# The singular-coupling limit in a double quantum dot

## Scaling to white noise

Couple a system with finitely many levels to a harmonic bath:

$$H=H_S+\frac{H_I}{\alpha}+\frac{H_B}{\alpha^2},\qquad H_I=\hbar\sum_a A_a\otimes B_a .$$

The $A_a$ are Hermitian and dimensionless; the $B_a$ are Hermitian and linear in the bath coordinates. The bath starts uncorrelated with the system, in a fixed state proportional to $e^{-\beta H_B}$, with $\beta=1/k_BT$. Assume that the correlations $C_{ab}(t)=\langle B_a(t)B_b(0)\rangle$, evolved with $H_B$, decay exponentially. Define Hermitian matrices $\gamma$ and $S$ by

$$\gamma_{ab}(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}C_{ab}(t)\,dt,\qquad \int_0^\infty C_{ab}(t)\,dt=\tfrac12\gamma_{ab}(0)+iS_{ab}.$$

The scaled correlation $\alpha^{-2}C_{ab}(t/\alpha^2)$ has fixed area and shrinking width, so it tends to $\gamma_{ab}(0)\delta(t)$ as $\alpha\to0$.

To second order in the coupling, the system's density matrix obeys

$$\dot\rho=-\frac{i}{\hbar}[H_S,\rho]-\sum_{ab}\left(\int_0^{t/\alpha^2}du\,C_{ab}(u)\,[A_a,A_b(-\alpha^2u)\rho]+\text{h.c.}\right),$$

where $A_b(t)$ evolves under $H_S$. Odd cumulants vanish. The cumulant of order $2n$ carries $\alpha^{-2n}$ from the couplings and $\alpha^2$ from each of its $2n-1$ delay integrals, giving $\alpha^{2n-2}$. For $t>0$, the terms with $n\ge2$ therefore disappear, $A_b(-\alpha^2u)\to A_b$, and $\dot\rho=\mathcal L\rho$ with

$$\mathcal L\rho=-i\Big[\frac{H_S}{\hbar}+\sum_{ab}S_{ab}A_aA_b,\rho\Big]+\sum_{ab}\gamma_{ab}(0)\Big(A_b\rho A_a-\tfrac12\{A_aA_b,\rho\}\Big).$$

The $A_a$ were not split into transition frequencies, so no secular approximation enters.

The thermal bath obeys the Kubo–Martin–Schwinger (KMS) condition $\gamma_{ab}(-\omega)=e^{-\beta\hbar\omega}\gamma_{ba}(\omega)$. Hence $\gamma_{ab}(0)$ is symmetric, and

$$\mathcal L\mathbb 1=\sum_{ab}\gamma_{ab}(0)[A_b,A_a]=0.$$

The evolution is *unital*: the maximally mixed state is stationary. Measured against its Hamiltonian $H_B/\alpha^2$, the bath has the diverging temperature $T/\alpha^2$.

## Model and dimensional analysis

Model one electron in a gate-defined semiconductor double dot by two levels, with $\sigma_z=\pm1$ labelling the dots. Tunnelling gives $H_S=\hbar\Delta\sigma_x/2$, and gate noise couples through $A=\sigma_z$. Assume the KMS spectrum

$$\gamma(\omega)=g\,\frac{1+\tanh(\beta\hbar\omega/2)}{1+\omega^2\tau^2},$$

with noise strength $g=\gamma(0)$ and filter time $\tau$. Its poles set the correlation time $\tau_c=\max(\tau,\beta\hbar/\pi)$.

The four times $1/\Delta$, $1/g$, $\tau$ and $\beta\hbar$ form three independent dimensionless groups:

$$r=g/\Delta,\qquad m=\Delta\tau,\qquad \theta=\beta\hbar\Delta .$$

Scaling replaces $\gamma(\omega)$ by $\gamma(\alpha^2\omega)$, so $\tau\to\alpha^2\tau$ and $T\to T/\alpha^2$. The limit thus sends $m$ and $\theta$ to zero at fixed, arbitrary $r$.

## Noise against tunnelling

Take $\alpha\to0$. Since $\sigma_z^2=\mathbb 1$, the shift $S$ drops out, and the Pauli expectation values obey

$$\dot x=-2gx,\qquad \dot y=-2gy-\Delta z,\qquad \dot z=\Delta y.$$

The charge imbalance satisfies $\ddot z+2g\dot z+\Delta^2z=0$, with exponents $-g\pm\sqrt{g^2-\Delta^2}$. Expanding the root gives two regimes:

- For $r\ll1$, charge oscillates at angular frequency $\Delta(1-r^2/2+\dots)$ and damps at rate $g$.
- For $r\gg1$, the slow decay rate is $(\Delta^2/2g)\,[1+1/(4r^2)+\dots]$, so stronger noise slows charge transfer.

The crossover is critical damping, $r=1$, where the slower decay rate peaks at $\Delta$.

How fast does the charge imbalance decay at a given noise strength? The plot shows the slower rate, $g-\mathrm{Re}\sqrt{g^2-\Delta^2}$, against $r$ at fixed $\Delta$ in the limit $\alpha\to0$, together with its weak- and strong-noise forms. The rate equals $g$ all the way up to the cusp at $r=1$, then drops steeply and approaches $\Delta^2/2g$ from above.

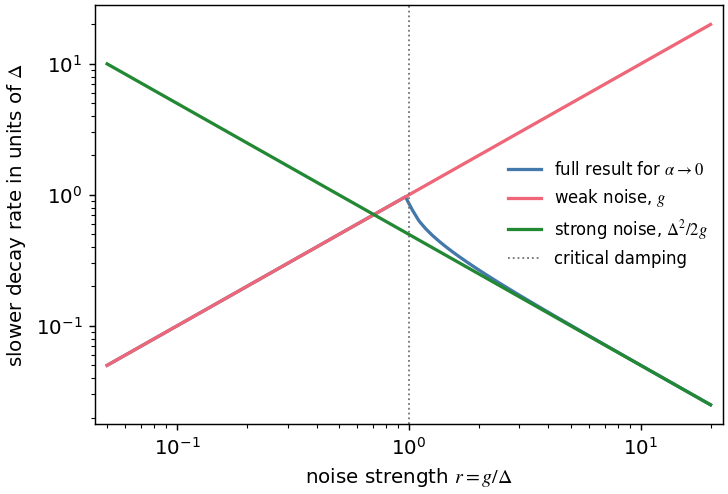

## Noise against memory

Keep $\tau$ finite and set $\Delta=0$. Gaussian averaging multiplies the interdot coherence by $e^{-\chi}$, where $\chi$ is half the variance of the phase $2\int B\,dt$. The even part of $\gamma$ gives the symmetrised correlation $(g/2\tau)e^{-|t|/\tau}$, so

$$\chi=\frac{2g}{\tau}\int_0^t(t-s)e^{-s/\tau}ds=2g\left[t-\tau(1-e^{-t/\tau})\right].$$

Define the dephasing time by $\chi(t_\varphi)=1$.

- For $g\tau\ll1$, use $\chi\simeq2g(t-\tau)$ to find $t_\varphi\simeq(1+2g\tau)/2g$.
- For $g\tau\gg1$, use $\chi\simeq(gt^2/\tau)(1-t/3\tau)$ to find $t_\varphi\simeq\sqrt{\tau/g}\,[1+1/(6\sqrt{g\tau})]$.

The leading terms cross at $g\tau=1/4$.

## Bandwidth and temperature

Restore $\Delta$ and assume $r\ll1$ and $g\tau_c\ll1$. The golden rule gives downward and upward rates $\gamma(\Delta)$ and $\gamma(-\Delta)$ between the eigenstates of $\sigma_x$. Their sum and their balance give the energy relaxation rate and the stationary polarisation:

$$\Gamma_1=\frac{2g}{1+m^2},\qquad x_{\rm eq}=-\tanh\frac\theta2 .$$

| Quantity | Small parameter | Large parameter | Leading terms cross |
|---|---|---|---|
| $\Gamma_1/2g$ | $1-m^2$ | $m^{-2}(1-m^{-2})$ | $m=1$ |
| $-x_{\rm eq}$ | $\theta/2-\theta^3/24$ | $1-2e^{-\theta}$ | $\theta=2$ |

## Numbers for the model dot

At $\alpha=1$, assume $\Delta$ = 6 ns⁻¹, $g$ = 0.1 ns⁻¹, $\tau$ = 200 ps and $T$ = 0.05 K. Then $r$ = 0.0167 and $g\tau_c$ = 0.0200, both small as the golden rule requires.

An assumed lever arm $\eta$ = 0.1 converts gate voltage to detuning through $2\hbar B=\eta e\,\delta V$. The one-sided, low-frequency voltage noise density is then $8\hbar^2g/(\eta e)^2$ = 3.47 × 10⁻²⁰ V²/Hz.

Solving each crossover condition for one parameter, with the other parameter in it held at its assumed value, gives:

- $r=1$ (in the limit $\alpha\to0$): noise density 2.08 × 10⁻¹⁸ V²/Hz;
- $g\tau=1/4$ (at $\Delta=0$): $\tau$ = 2.50 ns;
- $m=1$: $\tau$ = 167 ps;
- $\theta=2$: $T$ = 0.0229 K.

Reducing $\alpha$ gives the following values, with $t_\varphi$ evaluated at $\Delta=0$.

| $\alpha$ | $\alpha^2\tau$ (ps) | $T/\alpha^2$ (K) | $\Gamma_1/2g$ | $x_{\rm eq}$ | $2gt_\varphi$ |
|---|---|---|---|---|---|
| 1 | 200 | 0.05 | 0.4098 | −0.429 | 1.0400 |
| 0.3 | 18 | 0.556 | 0.9885 | −0.0412 | 1.0036 |
| 0.1 | 2 | 5 | 0.9999 | −0.00458 | 1.0004 |
| limit | 0 | ∞ | 1 | 0 | 1 |

The golden-rule rate approaches its limit as $\alpha^4$, whereas the polarisation and dephasing time approach theirs as $\alpha^2$. For this model, the unital prediction $x_{\rm eq}=0$ holds to within $\epsilon$ = 0.01 when the bath temperature exceeds $\hbar\Delta/(2k_B\operatorname{artanh}\epsilon)$ = 2.29 K.